# Why do the $T^2$ term of $\chi$ and the $B^2$ term of $\gamma$ have the same coefficient?

## Question

I am modelling an exchange-enhanced paramagnetic metal whose susceptibility rises with temperature and then passes through a maximum. My notes say that at low temperature and in weak field

$$\chi(T)=\chi_0+aT^2,\qquad \gamma(B)=\gamma_0+aB^2,$$

with one and the same $a$. Here $\chi=M/B$, and $\gamma$ is the coefficient of the linear specific heat. They add that in the Stoner model at fixed electron number

$$\frac{a}{\chi_0}=S\,\frac{\pi^2}{6}k_B^2\left[\frac{N''}{N}-\left(\frac{N'}{N}\right)^2\right],\qquad S=\frac{1}{1+F_0^a},$$

where $N$, $N'$, $N''$ are the density of states and its energy derivatives at $E_F$.

Why should a magnetic measurement in vanishing field determine a calorimetric one at vanishing temperature? Can both statements be derived in two independent ways, and what does each way assume?

## Answer

The first route obtains the equality from a free energy and finds $a$ from the zero-field response. The second uses no free energy: it counts particles and entropy at the two spin-split Fermi surfaces and computes the two coefficients separately.

### Conventions and model

Extensive quantities are per atom. The volume and the electron number $n$ are fixed. The applied field $B$ couples to the spins, with $g=2$, and orbital effects are left out. With $M$ the magnetic moment and $s$ the entropy,

$$\chi(T)=\lim_{B\to0}\frac{M}{B},\qquad \gamma(B)=\lim_{T\to0}\frac{s}{T}.$$

The specific heat at fixed field is $c=T\,\partial s/\partial T$, so $\gamma$ is also the limit of $c/T$.

The Stoner model has a rigid band with density of states $N(\varepsilon)$, counting both spins. Let $G(\varepsilon)$ be the number of states below $\varepsilon$, so that $G'(\varepsilon)=N(\varepsilon)$. Written without an argument or index, $N$, $N'$, $N''$ are values at $E_F$. Define

$$\nu=\frac{N''}{N}-\left(\frac{N'}{N}\right)^2=\left.\frac{d^2\ln N(\varepsilon)}{d\varepsilon^2}\right|_{E_F}.$$

The label $\sigma=\pm$ denotes a moment parallel or antiparallel to $B$. Put $m=n_+-n_-$, so that $M=\mu_Bm$. The exchange energy is $-Im^2/2$ with constant $I$. Adding an electron changes $m$ by $\sigma$, so its energy is $\varepsilon-\sigma h$, where

$$h=\mu_BB+Im.\tag{1}$$

The spin-antisymmetric Landau parameter is therefore $F_0^a=-IN$, and $S=1/(1-IN)$. We take $IN<1$.

A state is occupied with probability $p(x)=1/(e^x+1)$, where $x=(\varepsilon-\mu_\sigma)/k_BT$, $\mu_\sigma=\mu+\sigma h$ and $\mu$ is the chemical potential. It carries the entropy $k_B\eta$, with

$$\eta(p)=-p\ln p-(1-p)\ln(1-p).$$

The kernel $K(x)=-p'(x)=1/[4\cosh^2(x/2)]$ is even, with $\int K\,dx=1$ and $\int x^2K\,dx=\pi^2/3$. Taylor expansion of a smooth function $Q$ under the integral gives the Sommerfeld expansion,

$$\int Q(\mu+k_BTx)K(x)\,dx=Q(\mu)+\tau Q''(\mu)+O(T^4),\qquad \tau=\frac{\pi^2}{6}(k_BT)^2.\tag{2}$$

Integrating $n_\sigma=\tfrac12\int N(\varepsilon)\,p\,d\varepsilon$ by parts and using (2),

$$n_\sigma=\frac12\int G(\mu_\sigma+k_BTx)K(x)\,dx=\frac12\left[G(\mu_\sigma)+\tau N'(\mu_\sigma)\right]+O(T^4).\tag{3}$$

### Route 1: free energy and zero-field response

**The shared coefficient.** In equilibrium the free energy obeys $df=-s\,dT-M\,dB$. Time reversal makes $f$ even in $B$ for a paramagnet. Take as a premise that $f$ can be expanded in $T^2$ and $B^2$ through fourth order in $T$ and $B$ together:

$$f=f_0-\tfrac12\gamma_0T^2-\tfrac12\chi_0B^2-\tfrac12aT^2B^2+O(T^4,B^4).$$

Differentiation gives

$$M=-\frac{\partial f}{\partial B}=(\chi_0+aT^2)B+\dots,\qquad s=-\frac{\partial f}{\partial T}=(\gamma_0+aB^2)T+\dots$$

A pure $T^4$ term contributes nothing to $M$ and drops out of $s/T$ as $T\to0$. A pure $B^4$ term contributes nothing to $s$ and drops out of $M/B$ as $B\to0$. Hence, to second order,

$$\chi(T)=\chi_0+aT^2,\qquad\gamma(B)=\gamma_0+aB^2.\tag{4}$$

This is the Maxwell relation $(\partial M/\partial T)_B=(\partial s/\partial B)_T$ at lowest order, where both sides equal $2aTB$. The two measurements read the same term of $f$.

**The free energy of the model.** For arbitrary occupations $p_\sigma(\varepsilon)$ define

$$\Phi=\sum_\sigma\frac12\int N(\varepsilon)\left[\varepsilon p_\sigma-k_BT\,\eta(p_\sigma)\right]d\varepsilon-\tfrac12Im^2-\mu_BBm.$$

Making $\Phi$ stationary at fixed $n$, with multiplier $\mu$, gives

$$\varepsilon-\sigma h-\mu=k_BT\ln\frac{1-p_\sigma}{p_\sigma},$$

which is the Fermi distribution with the field (1). Let $f$ be the stationary value. Changes of the occupations do not affect it at first order, so its derivatives are the explicit ones, $\partial f/\partial B=-M$ and $\partial f/\partial T=-s$. Thus (4) applies, and it suffices to compute $\chi(T)$.

**The response.** Reversing $h$ swaps the spin labels and leaves $n$ unchanged, so $\mu$ is even in $h$. The integral form of (3) then gives $m=h\,\Pi(T)+O(h^3)$, with

$$\Pi(T)=\int N(\mu+k_BTx)K(x)\,dx\tag{5}$$

evaluated at the zero-field $\mu$. Inserting (1) and solving for $m$,

$$\chi(T)=\frac{\mu_B^2\,\Pi}{1-I\Pi}.\tag{6}$$

At $T=0$ we have $\Pi=N$, so $\chi_0=S\mu_B^2N$.

**The temperature dependence.** At $B=0$, equation (3) reads $n=G(\mu)+\tau N'(\mu)$ to order $T^2$. Since $n=G(E_F)$ is fixed,

$$\mu-E_F=-\tau\,\frac{N'}{N}.$$

Applying (2) to (5),

$$\Pi=N+N'(\mu-E_F)+\tau N''=N(1+\tau\nu)+O(T^4).$$

From (6), $d\chi/d\Pi=\mu_B^2/(1-I\Pi)^2$, which equals $\mu_B^2S^2$ at $T=0$. The change of $\chi$ is therefore $\mu_B^2S^2N\nu\tau$, and

$$\boxed{a=\frac{\pi^2}{6}k_B^2\mu_B^2S^2N\nu,\qquad\frac{a}{\chi_0}=S\,\frac{\pi^2}{6}k_B^2\,\nu.}\tag{7}$$

By (4), the same $a$ governs $\gamma(B)$.

### Route 2: counting at two Fermi surfaces

Start at $T=0$ in a finite field. The two spin populations fill the band up to levels $e_\pm$, the zero-temperature values of $\mu_\pm$. Write

$$N_\sigma=N(e_\sigma),\qquad L_\sigma=\frac{N'(e_\sigma)}{N(e_\sigma)}.$$

**The entropy.** Summing over states,

$$s=\frac{k_B^2T}{2}\sum_\sigma\int N(\mu_\sigma+k_BTx)\,\eta(p(x))\,dx.$$

Because $d\eta/dp=\ln[(1-p)/p]=x$, we have $d\eta/dx=-xK(x)$. Integration by parts gives

$$\int\eta\,dx=\int x^2K\,dx=\frac{\pi^2}{3}.$$

As $T\to0$ the density of states comes out of the integral at $e_\sigma$, leaving

$$\gamma(B)=\frac{\pi^2}{6}k_B^2\,(N_++N_-).\tag{8}$$

In particular $\gamma_0=\pi^2k_B^2N/3$.

**The motion of the two levels.** Now change the field by $\delta B$ and raise the temperature from zero, working to first order in $\delta B$ and $\tau$. Fixed $n$ requires $\delta n_\sigma=\sigma\,\delta m/2$. Equation (3) becomes $\sigma\,\delta m=N_\sigma(\delta\mu_\sigma+\tau L_\sigma)$, or

$$\delta\mu_\sigma=\frac{\sigma\,\delta m}{N_\sigma}-\tau L_\sigma.\tag{9}$$

Since $\mu_+-\mu_-=2h$, equation (1) requires

$$\delta\mu_+-\delta\mu_-=2\mu_B\,\delta B+2I\,\delta m.$$

Substituting (9) and collecting the terms in $\delta m$,

$$\delta m=\frac{2\mu_B\,\delta B+\tau\,(L_+-L_-)}{D},\qquad D=\frac1{N_+}+\frac1{N_-}-2I.\tag{10}$$

We take $D>0$, so that the moment grows with the field.

**Heating at fixed field.** Setting $\delta B=0$ in (10) gives $M(T,B)=M(0,B)+b(B)\,T^2+O(T^4)$, with

$$b(B)=\frac{\pi^2}{6}k_B^2\,\mu_B\,\frac{L_+-L_-}{D}.\tag{11}$$

**Raising the field at zero temperature.** Setting $\tau=0$ in (9) and (10) gives

$$\frac{de_\sigma}{dB}=\frac{2\sigma\mu_B}{DN_\sigma}.$$

Differentiating (8) with this,

$$\frac{d\gamma}{dB}=\frac{\pi^2}{6}k_B^2\sum_\sigma N'(e_\sigma)\frac{de_\sigma}{dB}=\frac{\pi^2}{3}k_B^2\,\mu_B\,\frac{L_+-L_-}{D}.\tag{12}$$

The separately computed results (11) and (12) satisfy

$$\frac{d\gamma}{dB}=2\,b(B).\tag{13}$$

The numerical factors match because the entropy integral equals the second moment of $K$.

**Weak field.** Reversing $B$ swaps $e_+$ and $e_-$, so $D$ is even in $B$ and $L_+-L_-$ is odd. At $B=0$ we have $D=2/(NS)$, and hence $e_\pm=E_F\pm S\mu_BB+O(B^2)$. The energy derivative of $N'(\varepsilon)/N(\varepsilon)$ at $E_F$ is $\nu$, so

$$L_+-L_-=2S\mu_BB\,\nu+O(B^3).$$

Equation (11) becomes

$$b(B)=\frac{\pi^2}{6}k_B^2\mu_B^2S^2N\nu\,B+O(B^3).$$

The coefficient of $B$ is the $T^2$ coefficient of $M/B$, and it equals the $a$ of (7). Equation (12) becomes $d\gamma/dB=2aB+O(B^3)$, which integrates to $\gamma=\gamma_0+aB^2+O(B^4)$. Both (4) and (7) are recovered.

### What each route assumes

**Route 1** obtains the equality (4) from three premises: equilibrium at fixed volume and $n$, time-reversal symmetry, and the expansion of $f$ in $T^2$ and $B^2$. That step uses no quasiparticles, so it holds for any system that meets those premises. The Stoner model enters when the value of $a$ is computed. The route takes $B\to0$ first, and it infers $\gamma(B)$ without evaluating an entropy in a field.

**Route 2** assumes no expansion of $f$ and no equality of mixed derivatives. It needs the model from the start: Fermi occupations, the entropy $k_B\eta$ per state, and the molecular field (1). It also needs $N(\varepsilon)$ to be smooth and positive at both levels $e_\pm$, and $D>0$. It takes $T\to0$ first, and it yields (13) at finite field as well as in the weak-field limit. The agreement of the routes shows that in this model the two orders of limits give the same $a$.

**Both routes**, for the value (7), assume a rigid band that is smooth and positive at $E_F$, a constant $I$ with $IN<1$, pure spin coupling and fixed $n$. Fixed $n$ is the source of the term $-(N'/N)^2$, which enters Route 1 through the shift of $\mu$.

### A model with a susceptibility maximum

Dividing the two corrections by $\chi_0$ and $\gamma_0$ gives, at leading order,

$$\frac{\Delta\chi}{\chi_0}=S\,\frac{\pi^2}{6}\,\nu\,(k_BT)^2,\qquad\frac{\Delta\gamma}{\gamma_0}=\frac12\,\nu\,(S\mu_BB)^2.$$

The first contains one power of $S$ and the second two, because $\chi_0$ is enhanced and $\gamma_0$ is not. Both have the sign of $\nu$. For a parabolic band, $N(\varepsilon)\propto\sqrt\varepsilon$ gives $\nu=-1/(2E_F^2)$, and both quantities fall. A susceptibility that rises as $T^2$ requires $\nu>0$, and then $\gamma$ rises as $B^2$.

As a model metal, take a flat background extending over the whole thermal window, with a peak below the Fermi level:

$$N(\varepsilon)=N_b\left[1+r\exp\left(-\frac{(\varepsilon-E_F+d)^2}{2w^2}\right)\right].$$

The assumed parameters are $r$ = 0.1, $d$ = 15 meV, $w$ = 10 meV, $F_0^a$ = −0.9 and $N$ = 2 states per eV and atom, which fixes $N_b$. All the numbers below belong to this model. At the top of the peak $IN(\varepsilon)$ is 0.959, below 1, so $I\Pi<1$ at every temperature and $D>0$ in every field.

With $u=r\,e^{-d^2/2w^2}$,

$$\nu=\frac1{w^2}\left[\frac{u}{1+u}\left(\frac{d^2}{w^2}-1\right)-\left(\frac{u}{1+u}\right)^2\frac{d^2}{w^2}\right],$$

which is 371 eV⁻². The enhancement is $S$ = 10. Per mole of atoms, $\gamma_0$ = 4.71 mJ/(mol K²) and $\chi_0$ = 6.47 mJ/(mol T²), and (7) gives $a$ = 2.93 × 10⁻⁴ mJ/(mol K² T²).

For the unexpanded susceptibility, solve the integral form of (3) for $\mu$ at fixed $n$ and evaluate (5) and (6):

| $T$ (K) | $\Delta\chi/\chi_0$, unexpanded (%) | $aT^2/\chi_0$ (%) |
|---|---|---|
| 2 | 0.0181 | 0.0181 |
| 10 | 0.438 | 0.453 |
| 40 | 4.50 | 7.25 |
| 80 | 6.48 | 29.0 |
| 120 | 3.76 | 65.2 |

The susceptibility at 80 K exceeds its values at 40 K and 120 K, so it has a maximum between those two temperatures. The coefficient $a$ fixes the initial rise, and the turnover comes from the higher orders in $T$.

For the unexpanded $\gamma$, choose $h$ and solve $G(\mu+h)+G(\mu-h)=2n$ for $\mu$. Then $m=\tfrac12[G(\mu+h)-G(\mu-h)]$, the field follows from (1), and $\gamma$ follows from (8) with $e_\pm=\mu\pm h$:

| $h$ (meV) | $B$ (T) | $\Delta\gamma/\gamma_0$, unexpanded (%) | $aB^2/\gamma_0$ (%) |
|---|---|---|---|
| 0.5 | 0.864 | 0.00463 | 0.00463 |
| 3 | 5.16 | 0.162 | 0.165 |
| 6 | 10.2 | 0.586 | 0.646 |

The first rows of the two tables give $\Delta\chi/T^2$ = 2.92 × 10⁻⁴ and $\Delta\gamma/B^2$ = 2.93 × 10⁻⁴, both in mJ/(mol K² T²). Each agrees with the single coefficient (7) to within 1%.

Up to what field does the coefficient $a$ of the susceptibility predict $\gamma$? The plot compares the unexpanded $\Delta\gamma/\gamma_0$ with $aB^2/\gamma_0$ as functions of $h$, with $B$ taken from (1), for the same model with $r$ = 0.1, $d$ = 15 meV, $w$ = 10 meV and $F_0^a$ = −0.9. The curves agree closely up to about $h$ = 3 meV ($B$ = 5.16 T) and then separate: the quadratic law keeps rising, while the unexpanded $\gamma$ passes through a maximum near $h=d$, where the level $e_-$ crosses the peak of the density of states.

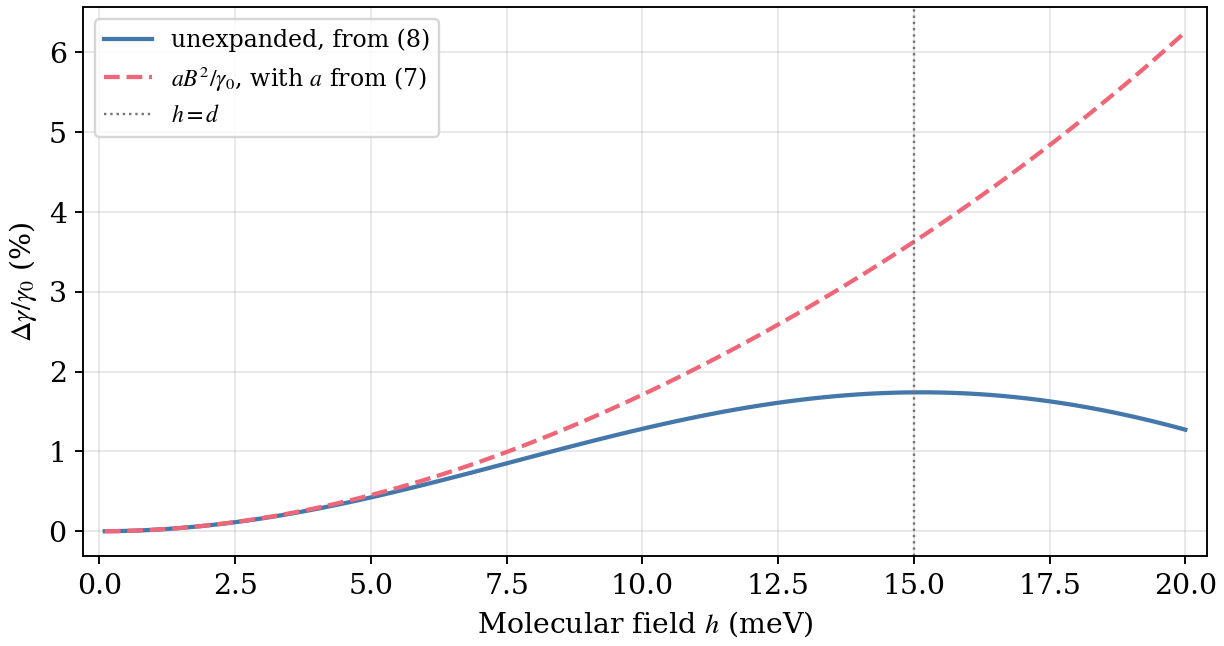

